# Harmonic force field of an SO₂ model from centrifugal distortion

## Problem

A bent XY₂ model of SO₂ has masses $M$ = 32 amu (S) and $m$ = 16 amu (O), an assumed bond length $r$ = 143 pm and an assumed half bond angle $\theta$ = 60°. The $x$ axis is parallel to the O···O line, $y$ bisects the angle and $z$ is normal to the plane. With body-fixed angular momentum components $J_a$, the quartic rotational energy is

$$H_4=\tfrac14\sum_{abcd}\tau_{abcd}J_aJ_bJ_cJ_d .$$

The model's assumed distortion constants are:

| $abcd$ | $xxxx$ | $yyyy$ | $xxyy$ | $xyxy$ |
|---|---|---|---|---|
| $\hbar^4\tau_{abcd}/h$ (MHz) | −10 | −0.04 | 0.4 | −0.05 |

The potential is $V=\tfrac12\sum_{ij}F_{ij}S_iS_j$, with

$$S_1=\frac{\Delta r_1+\Delta r_2}{\sqrt2},\qquad S_2=2r\,\Delta\theta,\qquad S_3=\frac{\Delta r_1-\Delta r_2}{\sqrt2}.$$

Symmetry gives $F_{13}=F_{23}=0$.

1. Express $\tau$ through the compliance matrix $F^{-1}$.
2. Find the four force constants.
3. Reduce the relation to a diatomic molecule.

## Solution

### 1. The Kivelson–Wilson relation

Use Eckart axes and take the rotation as classical and slow compared with the vibrations, so that the nuclei minimise the energy at fixed $J_a$. Expand the inverse inertia tensor $\mu=I^{-1}$ to first order about equilibrium (e), with $\mu^{(i)}=\partial\mu/\partial S_i$:

$$H=\tfrac12\sum_{ab}\mu^{\rm e}_{ab}J_aJ_b+\sum_i g_iS_i+V,\qquad g_i=\tfrac12\sum_{ab}\mu^{(i)}_{ab}J_aJ_b .$$

For positive definite $F$ the minimum lies at $S=-F^{-1}g$, where the last two terms sum to $H_4=-\tfrac12 g^{\mathsf T}F^{-1}g$. Hence

$$\boxed{\tau_{abcd}=-\tfrac12\sum_{ij}\mu^{(i)}_{ab}\,(F^{-1})_{ij}\,\mu^{(j)}_{cd}}$$

The distortion constants are linear in the compliances.

### 2. The force constants

Write $s=\sin\theta$, $c=\cos\theta$ and $m'=mM/(M+2m)$. The O–O vector $\mathbf u$ carries reduced mass $m/2$, and the vector $\mathbf v$ from S to the O–O midpoint carries $2m'$. The equilibrium moments are

$$I_x=2m'r^2c^2,\qquad I_y=2mr^2s^2,\qquad I_z=I_x+I_y .$$

**Symmetric block.** $S_1$ and $S_2$ keep $I$ diagonal, so $\mu^{(i)}_{aa}=-K_{ai}/I_a$ with $K_{ai}=\partial\ln I_a/\partial S_i$. For rows $a=x,y$,

$$K=\frac1r\begin{pmatrix}\sqrt2&-\tan\theta\\ \sqrt2&\cot\theta\end{pmatrix}.$$

Define $T_{ab}=-2I_aI_b\tau_{aabb}$. The boxed relation becomes $T=KF_{\rm s}^{-1}K^{\mathsf T}$, where $F_{\rm s}$ is the $S_1,S_2$ block. Since $\det K=\sqrt2/(r^2sc)\neq0$,

$$F_{\rm s}=K^{\mathsf T}T^{-1}K .$$

**Antisymmetric block.** Put $\delta=S_3/\sqrt2$ and let the molecule turn by a small angle $\varphi$ about $z$. To first order,

$$\mathbf u=(2rs,\;2c\delta+2rs\varphi),\qquad \mathbf v=(s\delta-rc\varphi,\;rc).$$

The Eckart condition $\tfrac m2\mathbf u_{\rm e}\times\Delta\mathbf u+2m'\mathbf v_{\rm e}\times\Delta\mathbf v=0$ gives $\varphi=-2rsc(m-m')\delta/I_z$. The diagonal moments are unchanged at this order, while

$$I_{xy}=-\tfrac m2u_xu_y-2m'v_xv_y=-\frac{2I_xI_y\,\delta}{rscI_z}.$$

From $\mu_{xy}=-I_{xy}/(I_xI_y)$ follows $\mu^{(3)}_{xy}=\sqrt2/(rscI_z)$, so

$$1/F_{33}=-(rscI_z)^2\,\tau_{xyxy}.$$

Given masses and geometry, the four distortion constants therefore fix the whole harmonic field.

The symmetric stretch constant $F_{11}$ rises steeply with $\tau_{xxyy}$, while the much smaller $F_{22}$ and $F_{12}$ fall and $F_{33}$, which is set by $\tau_{xyxy}$, stays constant. The curves follow from the two block formulas with the masses, the geometry and the other three distortion constants held at their given values. The vertical line marks the model's value $\hbar^4\tau_{xxyy}/h$ = 0.4 MHz.

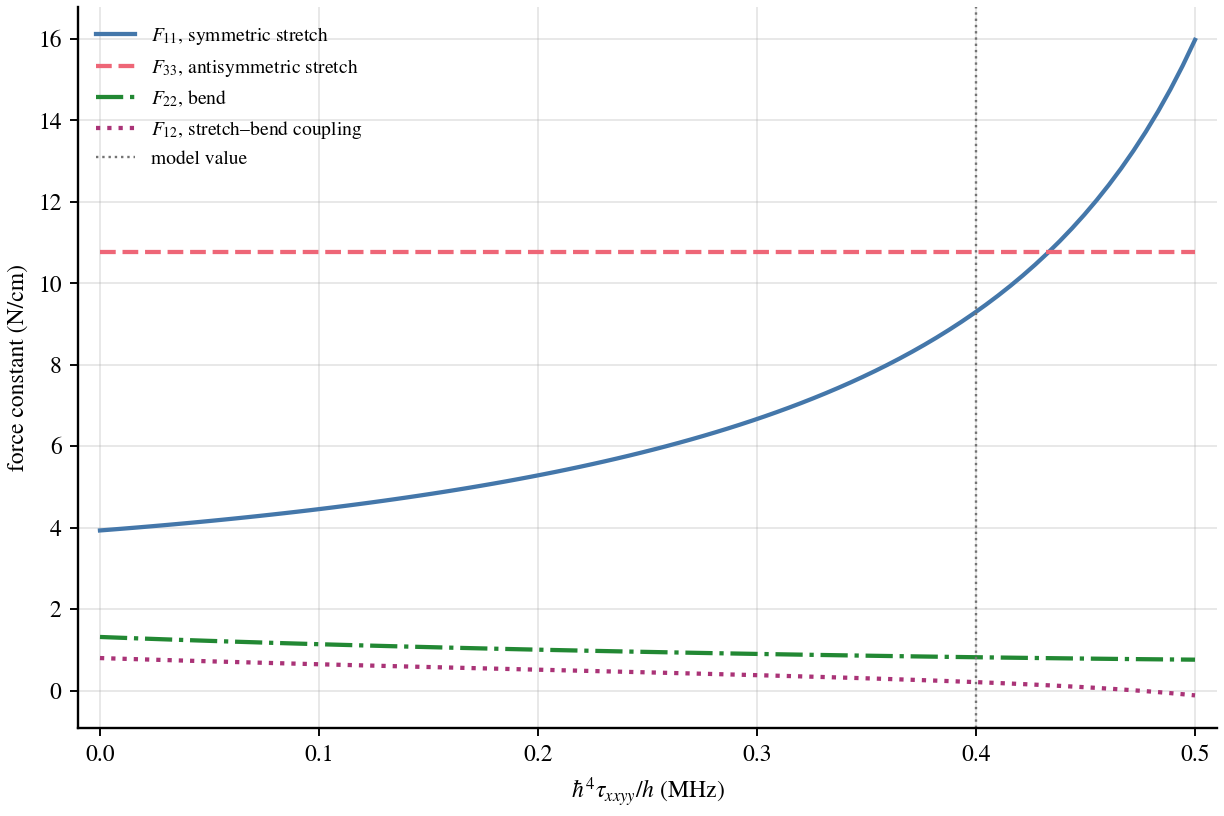

**Numbers.** The moments are $I_x$ = 1.36 × 10⁻⁴⁶ kg m², $I_y$ = 8.15 × 10⁻⁴⁶ kg m² and $I_z$ = 9.51 × 10⁻⁴⁶ kg m². Multiplying the tabulated frequencies by $h/\hbar^4$ gives $\tau$ in kg⁻³ m⁻⁶ s², so $r^2I^2\tau$ has the unit s²/kg = m/N of a compliance:

- $r^2T_{xx}$ = 4.04 cm/N
- $r^2T_{yy}$ = 0.582 cm/N
- $r^2T_{xy}$ = −0.970 cm/N
- $1/F_{33}$ = 0.0928 cm/N

Inversion gives the model's force field, which is positive definite as required:

| Constant | Value (N/cm) |
|---|---|
| $F_{11}$, symmetric stretch | 9.30 |
| $F_{22}$, bend | 0.817 |
| $F_{12}$, stretch–bend coupling | 0.206 |
| $F_{33}$, antisymmetric stretch | 10.8 |

### 3. The diatomic molecule

With moment $I$, bond length $r$ and vibrational angular frequency $\omega$, the force constant is $k=I\omega^2/r^2$. Both axes perpendicular to the bond have $\partial\mu_{aa}/\partial r=-2/(Ir)$, so $H_4=-J^4/(2I^2r^2k)$. Writing $H_4=-DJ^4/\hbar^4$ and $B=\hbar^2/(2I)$, with $B$ and $D$ as energies, gives

$$D=\frac{\hbar^4}{2I^3\omega^2}=\frac{4B^3}{(\hbar\omega)^2}.$$